Area-independent ratio of aged to fresh threshold variance

1. Conventions and premises

Take an ensemble of nominally identical transistors with gate width W, gate length L and gate area S = WL. All receive the same stress and are read at the same time after it. ⟨X⟩ is the ensemble mean of X, Var X = ⟨X²⟩ − ⟨X⟩², and Cov(X, Y) = ⟨XY⟩ − ⟨X⟩⟨Y⟩. The elementary charge is q.

Thresholds are counted as magnitudes. For a pMOS with threshold voltage V_T < 0 write V = −V_T, so that trapped positive charge raises V. For each device

V = V₀ + D,   (1)

where V₀ is the fresh threshold, D the shift caused by ageing and V the aged threshold. Define

σ₀² = Var V₀,   σ_D² = Var D,   σ² = Var V,   m = ⟨D⟩.

These variances refer to single devices. The quantity sought is R = σ²/σ₀².

P1 (fresh variance). σ₀² = A²/S, with A independent of S.

P2 (defect sites). The number K of defect sites in a device is Poisson distributed with mean N_T S. The areal density N_T is independent of S.

P3 (charging). No site is charged in the fresh device. At the time of reading each site is charged with probability p, independently of the other sites and of K. The probability p depends on the stress history and is independent of S.

P4 (steps). Each charged site adds a step h to the threshold, and the steps add linearly. They are independent of one another and of the number of charged sites. Each has the exponential density

f(h) = (1/η) exp(−h/η),   h ≥ 0.   (2)

P5 (mean step). η = h₀/S, with h₀ independent of S and of the stress history.

P6 (independence). D is statistically independent of V₀.

A has the dimension voltage × length and h₀ the dimension voltage × area, so h₀m/A² is a pure number.

2. Number of charged defects

Let N be the number of charged sites in a device, and let G(z) = ⟨z^N⟩ be its generating function. One site contributes a factor z with probability p and a factor 1 with probability 1 − p. By P3 the sites are independent, so at fixed K the mean of z^N is (1 − p + pz)^K.

Average over K with the Poisson weights of P2, writing λ = N_T S:

G(z) = Σ_K exp(−λ) (λ^K/K!) (1 − p + pz)^K
     = exp(−λ) exp[λ(1 − p + pz)]
     = exp[n(z − 1)],   (3)

where the sum runs over K = 0, 1, 2, … and

n = λp = N_c S,   N_c = pN_T.   (4)

Equation (3) is the generating function of a Poisson variable with mean n. The mean areal density of charged sites, N_c, is independent of S by P2 and P3.

Differentiate (3) at z = 1. The first derivative gives ⟨N⟩ = n and the second gives ⟨N(N − 1)⟩ = n². Hence

Var N = ⟨N(N − 1)⟩ + ⟨N⟩ − ⟨N⟩² = n.   (5)

3. Moments of one step

Substitute y = h/η in the moment integral of (2):

⟨h^j⟩ = η^j ∫₀^∞ y^j exp(−y) dy = j! η^j.

Thus ⟨h⟩ = η, which identifies η as the mean step, and ⟨h²⟩ = 2η². The variance of one step is

Var h = 2η² − η² = η².   (6)

4. Mean and variance of the shift

By P4 the shift is a sum with a random number of terms,

D = h₁ + h₂ + … + h_N,

with D = 0 when N = 0. Average first over the steps at fixed N, then over N.

Mean. At fixed N the mean of D is Nη, because the step distribution does not depend on N. Averaging over N gives

m = nη.   (7)

Second moment. The square D² contains N diagonal terms, each with mean ⟨h²⟩. It also contains N(N − 1) cross terms. Different steps are independent, so each cross term has mean η². Averaging over N gives

⟨D²⟩ = n⟨h²⟩ + ⟨N(N − 1)⟩η².

Insert ⟨N(N − 1)⟩ = Var N + n² − n and subtract m² = n²η². The terms in n² cancel:

σ_D² = n(⟨h²⟩ − η²) + η² Var N
     = n Var h + η² Var N.   (8)

The first term comes from the scatter of step sizes, the second from the scatter of the defect count. Equation (8) uses neither the exponential form of the steps nor the Poisson form of the count.

Now insert (5) and (6). Each term equals nη², so the two sources contribute equally:

σ_D² = 2nη² = 2ηm.   (9)

The last form follows from (7).

5. Area scaling and the ratio

Insert (4) and P5 into (7):

m = (N_c S)(h₀/S) = N_c h₀.   (10)

The count grows as S and the mean step falls as 1/S, so the mean shift is independent of area. Insert P5 into (9):

σ_D² = 2h₀m/S.   (11)

The variance of the shift therefore has the same 1/S dependence as the fresh variance.

Expand the variance of the sum (1):

σ² = σ₀² + σ_D² + 2 Cov(V₀, D).   (12)

By P6, ⟨V₀D⟩ = ⟨V₀⟩⟨D⟩, and the covariance vanishes. With P1 and (11),

σ² = (A² + 2h₀m)/S.   (13)

Divide by σ₀² = A²/S. The area cancels:

R = σ²/σ₀² = 1 + 2h₀m/A².   (14)

A is independent of S by P1, h₀ by P5 and m by (10). Hence, under P1 to P6, devices of different gate area that receive the same stress have the same ratio of aged to fresh threshold variance.

6. Consequences

(a) Aged area law. Equation (13) has the form of P1, with A replaced by

A_aged = √(A² + 2h₀m) = A√R.

A plot of σ against 1/√S remains a straight line through the origin. Ageing multiplies its slope by √R.

(b) Doubling shift. Define

m* = A²/(2h₀),   so that   R = 1 + m/m*.   (15)

At m = m* the variance has doubled, at every area. Stress voltage, temperature and time enter (14) through p, and hence through m. Two stress histories that end with the same mean shift end with the same R.

(c) Time to a variance limit. Suppose that m(t) = m₁(t/t₁)^a, where a > 0 and m₁ is the mean shift at a reference time t₁. Since p ≤ 1, this law is restricted to times at which m ≤ N_T h₀. By (15) a limit R_lim > 1 is reached when m = (R_lim − 1)m*. If that shift lies in the allowed range, the time is

t_lim = t₁[(R_lim − 1)m*/m₁]^(1/a).

This time is independent of area.

(d) Pairs. Take two independent devices of equal area under the same stress. The difference of their thresholds has variance 2σ₀² when fresh and 2σ² when aged, so its variance ratio is also R. Define a pair coefficient A_p by writing the fresh variance of the difference as A_p²/S. Then A_p² = 2A², and (14) reads

R = 1 + 4h₀m/A_p².

(e) Correlation of aged with fresh threshold. By (1) and P6, Cov(V₀, V) = σ₀². The correlation coefficient of V₀ and V is therefore σ₀²/(σ₀σ) = 1/√R, again independent of area.

(f) Shape of the shift distribution. For s < 1/η, integration of (2) gives ⟨exp(sh)⟩ = 1/(1 − sη). At fixed N the mean of exp(sD) is the Nth power of this. Averaging over N amounts to setting z = 1/(1 − sη) in (3):

ln⟨exp(sD)⟩ = n[1/(1 − sη) − 1].

For |s| < 1/η the right side is the series n[sη + (sη)² + (sη)³ + …]. The jth cumulant is j! times the coefficient of s^j, which makes it j! nη^j. The cases j = 1 and j = 2 reproduce (7) and (9). The case j = 3 gives the third central moment, 6nη³. The relative spread and the skewness γ of the shift are

σ_D/m = √(2/n),   γ = 6nη³/σ_D³ = 3/√(2n).   (16)

The fraction of devices with no shift is G(0) = exp(−n). Since n = N_c S, these three quantities all grow as the gate shrinks. The shape of the shift distribution depends on area although R does not.

7. Changing one premise at a time

Step distribution. Replace (2) by any distribution with mean η and variance c²η², where c is independent of S. Equation (8) with (5) gives σ_D² = (1 + c²)ηm, so

R = 1 + (1 + c²)h₀m/A².

The ratio remains independent of area. The factor 2 in (14) belongs to exponential steps, for which c = 1. Equal steps have c = 0 and give the factor 1.

Correlation. Replace P6 by a correlation coefficient ρ between V₀ and D, so that Cov(V₀, D) = ρσ₀σ_D. Write r = σ_D²/σ₀² = 2h₀m/A². Equation (12) gives

R = 1 + r + 2ρ√r.

Zero correlation is thus sufficient for (14). For m > 0 the ratio is independent of area if and only if ρ is.

Scatter of the defect density. Let N_T be multiplied in each device by a random factor g with mean 1 and variance v, both independent of S. At fixed g the count is Poisson with mean gn. Then ⟨N⟩ = n and ⟨N(N − 1)⟩ = ⟨g²⟩n² = (1 + v)n², so Var N = n + vn². Equation (8) gives σ_D² = 2ηm + vm², and

R = 1 + 2h₀m/A² + vm²S/A².

For v > 0 and m > 0 the ratio now grows with area.

8. A and h₀ for a planar pMOS dominated by random dopants

The following premises specify the device model.

E1. The body is n-type, with permittivity ε_s and mean donor density N_D. The gate dielectric has permittivity ε_ox, thickness t_ox and capacitance per area C_ox = ε_ox/t_ox.

E2. The electrostatics is one-dimensional, in the depletion approximation, with no inversion charge at threshold. Threshold is reached at a fixed band bending of magnitude ψ.

E3. Donor counts in disjoint volumes are independent Poisson variables, and they are the sole source of fresh variance. The threshold responds to first order to the donor density averaged over the gate area.

E4. The mean step is κ times the shift caused by one elementary charge spread uniformly over the interface. The factor κ is a parameter independent of S. P2 to P4 and P6 are retained as premises.

Threshold. Let x be the depth below the interface, w the depletion width and ν(x) the area-averaged donor density. By Gauss's law the field at depth x has magnitude (q/ε_s) ∫ₓ^w ν(x′) dx′. Integrate it from 0 to w and exchange the order of integration:

ψ = (q/ε_s) ∫₀^w x ν(x) dx.   (17)

For ν = N_D this gives w = √(2ε_sψ/(qN_D)).

Let N_i be the areal density of positive elementary charges at the interface, and define u = q/C_ox. The voltage across the dielectric is the total charge per area beneath it divided by C_ox. Therefore

V = V_c + ψ + u[∫₀^w ν(x) dx + N_i],   (18)

where the constant V_c contains the work-function difference.

Response to extra donors. Add a thin sheet of δμ donors per area at a depth x < w. The band bending is fixed, so (17) requires, to first order,

x δμ + N_D w δw = 0,   δw = −x δμ/(N_D w).

The depletion edge moves towards the interface and removes part of the added charge from the depleted layer. By (18),

δV = u(δμ + N_D δw) = u(1 − x/w) δμ.   (19)

Fresh variance. By E3, a slab of thickness dx holds a donor count with mean and variance N_D S dx. Dividing the count by S gives donors per area, so δμ has variance N_D dx/S. The slabs are independent, and their variances add with the squared weights of (19):

σ₀² = (u²N_D/S) ∫₀^w (1 − x/w)² dx = u²N_D w/(3S).

This has the form of P1. Define V_d = uN_D w, the voltage that the mean depletion charge drops across the dielectric. Then

A² = u²N_D w/3 = uV_d/3.   (20)

Mean step. One charge spread over the gate area has N_i = 1/S, and by (18) it raises V by u/S. E4 then gives η = κu/S. This has the form of P5, with

h₀ = κu.   (21)

Ratio. Insert (20) and (21) into (14) and (15). The factor u cancels:

R = 1 + 6κm/V_d,   m* = V_d/(6κ).   (22)

By (10), m = κuN_c. Let n_d = N_D wS be the mean number of donors in the depleted volume. Then (22) becomes

R = 1 + 6κ²N_c/(N_D w) = 1 + 6κ² n/n_d.   (23)

The excess of R over 1 is proportional to the quotient of two mean counts, charged defects and depleted donors. Both counts are proportional to the gate area.

9. Numerical illustration: a 28 nm planar pMOS

Take a gate length L = 28 nm, widths of 100, 400 and 1600 nm, and a stress that produces a mean shift m = 30 mV. The following parameters are assumed, and the results are those of this model device (ε₀ is the vacuum permittivity):

ε_s = 12 ε₀
ε_ox = 4 ε₀
t_ox = 1.4 nm
N_D = 5 × 10¹⁸ cm⁻³
ψ = 1 V
κ = 2
N_T = 10¹² cm⁻²

The electrostatics gives w = 16.3 nm, u = 6.33 V nm² and V_d = 516 mV. Equations (20) and (21) give

A = 1.04 V nm,   h₀ = 12.7 V nm².

By (10) the mean shift corresponds to N_c = 2.37 × 10¹¹ cm⁻², so a fraction p = 0.237 of the sites is charged.

For each width, η follows from P5, n from (4), σ₀ from P1, σ_D from (9), σ from (12) with zero covariance, and γ from (16). The last column is formed from the variances of its own row.

W (nm) | η (mV) | n | σ₀ (mV) | σ_D (mV) | σ (mV) | γ | σ²/σ₀²
100 | 4.52 | 6.63 | 19.7 | 16.5 | 25.7 | 0.824 | 1.70
400 | 1.13 | 26.5 | 9.86 | 8.24 | 12.8 | 0.412 | 1.70
1600 | 0.283 | 106 | 4.93 | 4.12 | 6.42 | 0.206 | 1.70

Each fourfold increase of area halves σ₀, σ_D, σ and γ, and leaves the last column unchanged. The narrowest device has on average n = 6.63 charged defects and n_d = 228 depleted donors, for which (23) gives R = 1.70. Equation (14), which contains no area, gives the same value:

R = 1 + 2h₀m/A² = 1.70.

At every width the standard deviation of the threshold grows by the factor √R = 1.30, and the coefficient of the area law rises from 1.04 to 1.36 V nm. The variance doubles at a mean shift m* = 43.0 mV, the same for all three widths.

The aged spread σ is compared with the fresh spread σ₀ and the spread σ_D of the shift in the plot against gate width, at fixed L = 28 nm and m = 30 mV. On logarithmic axes the three are parallel lines of slope −1/2. The constant distance between the aged and the fresh line is the factor √R = 1.30: the spreads themselves depend on area, but their ratio does not.

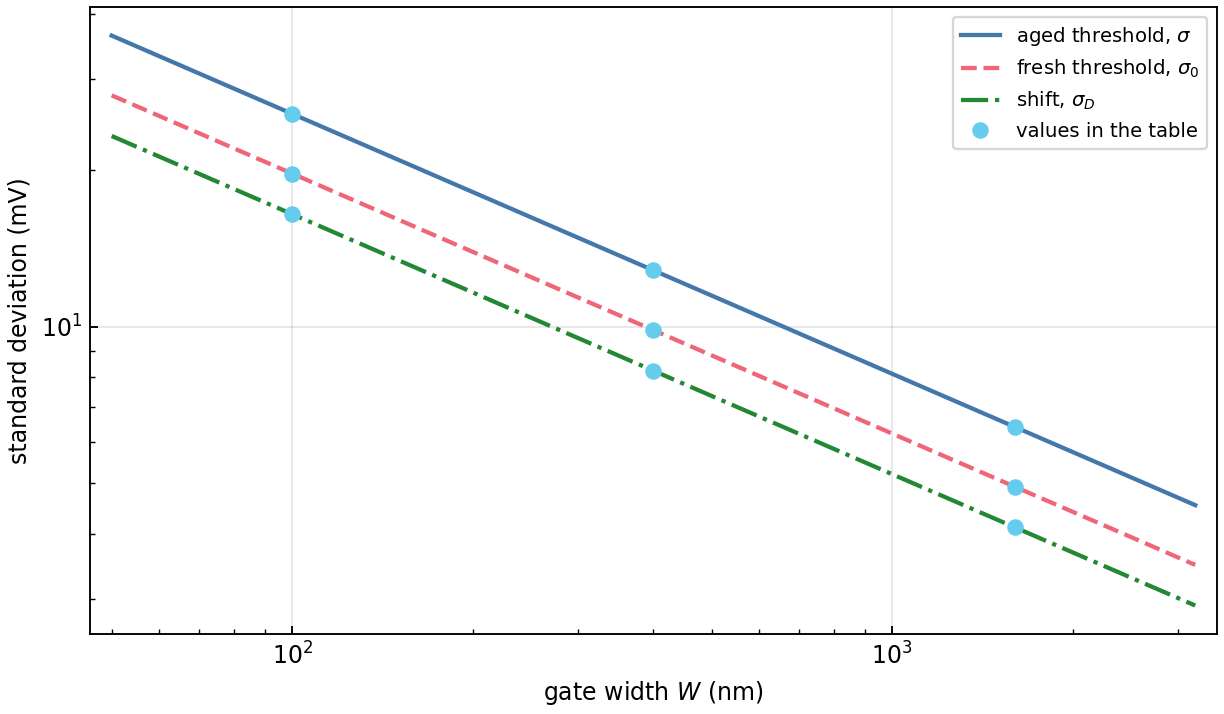

